# How a Zeeman pattern responds to field, direction, wavelength and level

## The model

Take the Fe I line at $\lambda_0$ = 525.02 nm in a sunspot field $B$ = 0.3 T. We assume LS-coupled levels of opposite parity, $^5D_0$ below and $^7D_1$ above, no nuclear spin, and an electron spin g factor of 2. A small spin–orbit admixture is assumed to allow the electric-dipole transition without altering the Landé factors.

The field is uniform, and the Zeeman energies are taken as small against the distances to other levels. We keep positions to first order in $B$ and intensities to zeroth order. The gas is optically thin and emits from equally populated, mutually incoherent upper sublevels. All results belong to this model.

The $z$ axis points along $\mathbf B$. Primes mark the upper level, and $q=M'-M$ labels the groups: $\pi$ for $q=0$, $\sigma^\pm$ for $q=\pm1$. The light travels at an angle $\theta$ to $\mathbf B$.

## Where the components lie

By the projection theorem, the perturbation $\mu_B B(L_z+2S_z)/\hbar$ shifts a sublevel by $g\mu_B BM$, with

$$g=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}.$$

A level with $J=0$ does not shift. The photon energy therefore changes by

$$\Delta E=\mu_B B\,x,\qquad x=g'M'-gM=g'q+(g'-g)M. \tag{1}$$

Differentiating $\lambda=hc/E$ gives

$$\delta\lambda=-\Lambda x,\qquad \Lambda=\frac{\lambda_0^2\,\mu_B B}{hc}. \tag{2}$$

**Predict.** How many components does our line have, and which is the bluest?

With $M=0$, there are three, at $x=g'q$. For $^7D_1$, the assumed $L$ = 2 and $S$ = 3 with $J=1$ give $g'=3$. Since $\Lambda$ = 3.86 pm, the $\sigma^+$ component lies 11.6 pm to the blue of the unshifted $\pi$ component, and $\sigma^-$ lies equally far to the red.

## How strong they are

By the Wigner–Eckart theorem, each component's strength is a common factor times the squared Clebsch–Gordan coefficient $\langle J M\,1\,q|J'M'\rangle^2$. Dropping factors independent of $M$ and $q$ leaves the strengths $s_q$:

| Levels | $s_0$ | $s_{\pm1}$ | $N=\sum_M s_q$ |
|---|---|---|---|
| $J'=J$ | $M^2$ | $\tfrac12(J\mp M)(J\pm M+1)$ | $\tfrac13J(J+1)(2J+1)$ |
| $J'=J+1$ | $(J+1)^2-M^2$ | $\tfrac12(J\pm M+1)(J\pm M+2)$ | $\tfrac13(J+1)(2J+1)(2J+3)$ |

The last column follows from $\sum_M M^2=J(J+1)(2J+1)/3$ and the vanishing of odd sums. It is the same for all three groups.

A $\pi$ transition radiates as a dipole along $\hat z$, and a $\sigma^\pm$ transition as a rotating dipole $(\hat x\pm i\hat y)/\sqrt2$, with time factor $e^{-i\omega t}$. Project them on the two directions across the ray, $(\cos\theta,0,-\sin\theta)$ and $(0,1,0)$. The amplitudes are $(-\sin\theta,\,0)$ for $\pi$ and $(\cos\theta,\,\pm i)/\sqrt2$ for $\sigma^\pm$. Their squared lengths add to 2, so each component carries this fraction of the line's intensity:

$$f_0=\frac{s_0}{N}\,\frac{\sin^2\theta}{2},\qquad f_{\pm1}=\frac{s_{\pm1}}{N}\,\frac{1+\cos^2\theta}{4}. \tag{3}$$

Across the field, the $\pi$ and $\sigma$ intensities thus stand as $s_0$ to $s_{\pm1}/2$, polarised parallel and perpendicular to $\mathbf B$ respectively.

For amplitudes $(a,b)$, define the circular polarisation as $P=2\,\mathrm{Im}(a^*b)/(|a|^2+|b|^2)$, positive for positive helicity. Then

$$P_{\pm1}=\pm\frac{2\cos\theta}{1+\cos^2\theta}. \tag{4}$$

**Predict.** Is the whole line polarised if its components are not resolved?

It is not. The first transverse direction receives $\sin^2\theta+2\cdot\tfrac12\cos^2\theta=1$, and the second receives $2\cdot\tfrac12=1$. The cross terms of $\sigma^+$ and $\sigma^-$ cancel. The total is unpolarised at every angle.

## Change 1: a stronger field

**Predict.** The field rises to 0.36 T. What happens to positions and intensities?

*Reasoning.* The field enters (1) as a common scale and is absent from (3). The $\sigma$ components should move outward in proportion to $B$, with unchanged intensities.

*Calculation.* Their distance from the centre grows from 11.6 pm to 13.9 pm, an increase of 20 %. The slope is 38.6 pm/T. The $\pi$ component stays in place because its $x$ is zero.

## Change 2: a different direction

**Predict.** Return to 0.3 T and turn the line of sight from across the field to along it. Which components gain? What does reversing the field do?

*Reasoning.* The energies contain no $\theta$, so nothing moves. A dipole does not radiate along its axis, so $\pi$ fades. The rotating dipole, first seen edge-on, comes to be seen face-on and shows both of its oscillations instead of one. Each $\sigma$ component should double and become circular.

*Calculation.* For our triplet $s_q/N=1$, and (3) and (4) give:

| $\theta$ | $\pi$ fraction | each $\sigma$ fraction | $P$ of the blue component |
|---|---|---|---|
| $\pi/2$ | 0.500 | 0.250 | 0 |
| $\pi/3$ | 0.375 | 0.3125 | 0.80 |
| $0$ | 0 | 0.500 | 1.00 |
| $2\pi/3$ | 0.375 | 0.3125 | -0.80 |

Reversing the field replaces $\theta$ by $\pi-\theta$. The second and fourth rows show the result: the intensities stay the same and the handedness flips.

## Change 3: a longer wavelength

**Predict.** Take a model line with the same Landé factors at twice the wavelength. By what factor does the splitting grow, and by what factor does it grow relative to the thermal width?

*Reasoning.* The energy shift is unchanged, so (2) multiplies the wavelength shift by 4. A Maxwell distribution of atoms of mass $m$ at temperature $T$ gives a Doppler half-width, at $1/e$ of the peak, of

$$\Delta\lambda_D=\frac{\lambda_0}{c}\sqrt{\frac{2k_BT}{m}}.$$

This width doubles, so the ratio of shift to width should double too.

*Calculation.* Take $m$ = 56 amu and an assumed $T$ = 4000 K. The shift rises from 11.6 pm to 46.3 pm, and the width from 1.91 pm to 3.82 pm. Their ratio goes from 6.07 to 12.1.

## Change 4: a lower level that splits

Restore the original wavelength and look across the field. Replace the lower level by $^5D_1$, for which the assumed $L$ = 2 and $S$ = 2 give $g=3/2$.

**Predict.** Does the centre of the $\sigma^+$ group move inward or outward? What remains at line centre?

*Reasoning.* The component joining $M=0$ to $M'=1$ stays at $x=3$. A new one joins $M=-1$ to $M'=0$ and lies at $x=3/2$, so the group's centre moves inward. The unshifted $\pi$ component has strength $M^2=0$, so line centre goes dark.

*Calculation.* Equations (1) and (3) give $\pi$ components at $x=\pm3/2$, each with fraction $1/4$. The $\sigma$ components lie at $x=\pm3/2$ and $\pm3$, each with fraction $1/8$.

Define $g_{\rm eff}$ as the intensity-weighted mean of $x$ in the $\sigma^+$ group. By (1),

$$g_{\rm eff}=g'+(g'-g)\langle M\rangle,\qquad \langle M\rangle=\frac1N\sum_M M\,s_{+1}. \tag{5}$$

The term of $s_{+1}$ linear in $M$ decides this sum. It is $-M/2$ for $J'=J$ and $(2J+3)M/2$ for $J'=J+1$. Hence $\langle M\rangle=-1/2$ in the first case and $\langle M\rangle=J/2$ in the second.

Here $g_{\rm eff}=3-\tfrac34=\tfrac94$. The centroid's distance from line centre falls from 11.6 pm to 8.69 pm, a drop of 25 %.

## Change 5: an upper level with a smaller Landé factor

Keep $^5D_1$ and the wavelength, and replace the upper level by $^7D_2$, which has $g'=2$.

**Predict.** The upper Landé factor has dropped by a third. Must the $\sigma^+$ centroid move inward again?

*Reasoning.* Two effects compete in (5). The first term falls with $g'$. But the transition is now of the type $J'=J+1$, whose $\sigma^+$ strengths grow with $M$. Since $g'>g$, the weight shifts to the outer components. The sign of the net change needs the calculation.

*Calculation.* Now $x=2q+M/2$ and $N=10$, which gives nine components:

| Group | $x$ for $M=-1,\,0,\,1$ | Fractions across the field |
|---|---|---|
| $\sigma^-$ | $-5/2,\ -2,\ -3/2$ | $3/20,\ 3/40,\ 1/40$ |
| $\pi$ | $-1/2,\ 0,\ 1/2$ | $3/20,\ 1/5,\ 3/20$ |
| $\sigma^+$ | $3/2,\ 2,\ 5/2$ | $1/40,\ 3/40,\ 3/20$ |

With $\langle M\rangle=1/2$, equation (5) gives $g_{\rm eff}=2+\tfrac14=\tfrac94$. The first term has lost 1 and the second has gained 1, so the centroid stays at 8.69 pm.

The response appears in the shape of the pattern. The outermost component moves in from 11.6 pm to 9.65 pm, and line centre, dark in Change 4, now holds the strongest single component, with one fifth of the intensity.

The plot below shows the original triplet and the patterns of Changes 4 and 5, seen across a field of 0.3 T, with each component drawn as a Gaussian of Doppler half-width $\Delta\lambda_D$ = 1.91 pm. In Change 4 the centre is dark and the $\pi$ components coincide with the inner $\sigma$ components, while in Change 5 the nine components blend into three peaks. Despite their different shapes, these two patterns share the same $\sigma^+$ centroid, marked by the vertical line 8.69 pm to the blue of line centre.

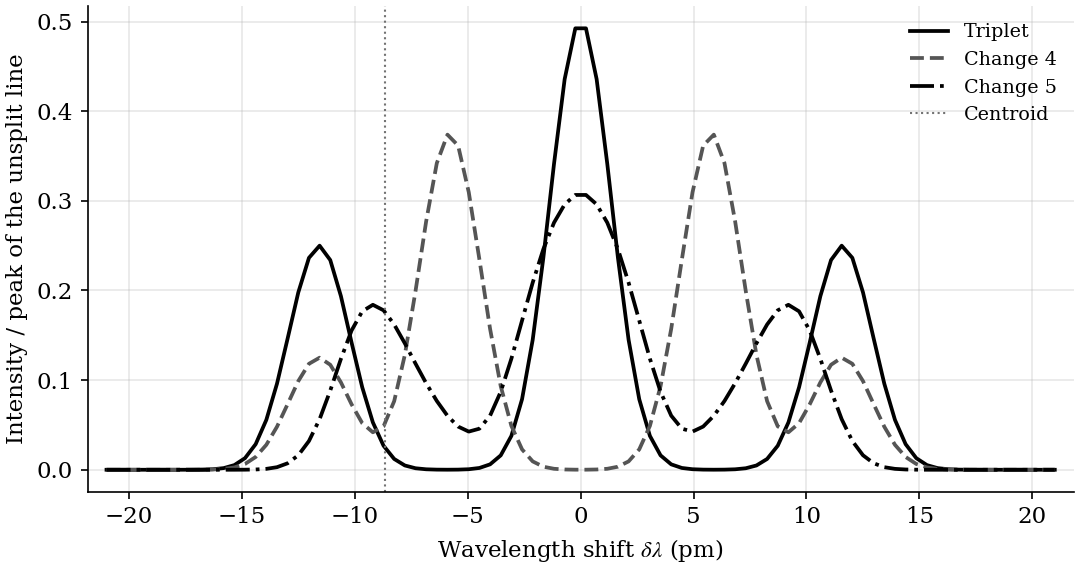

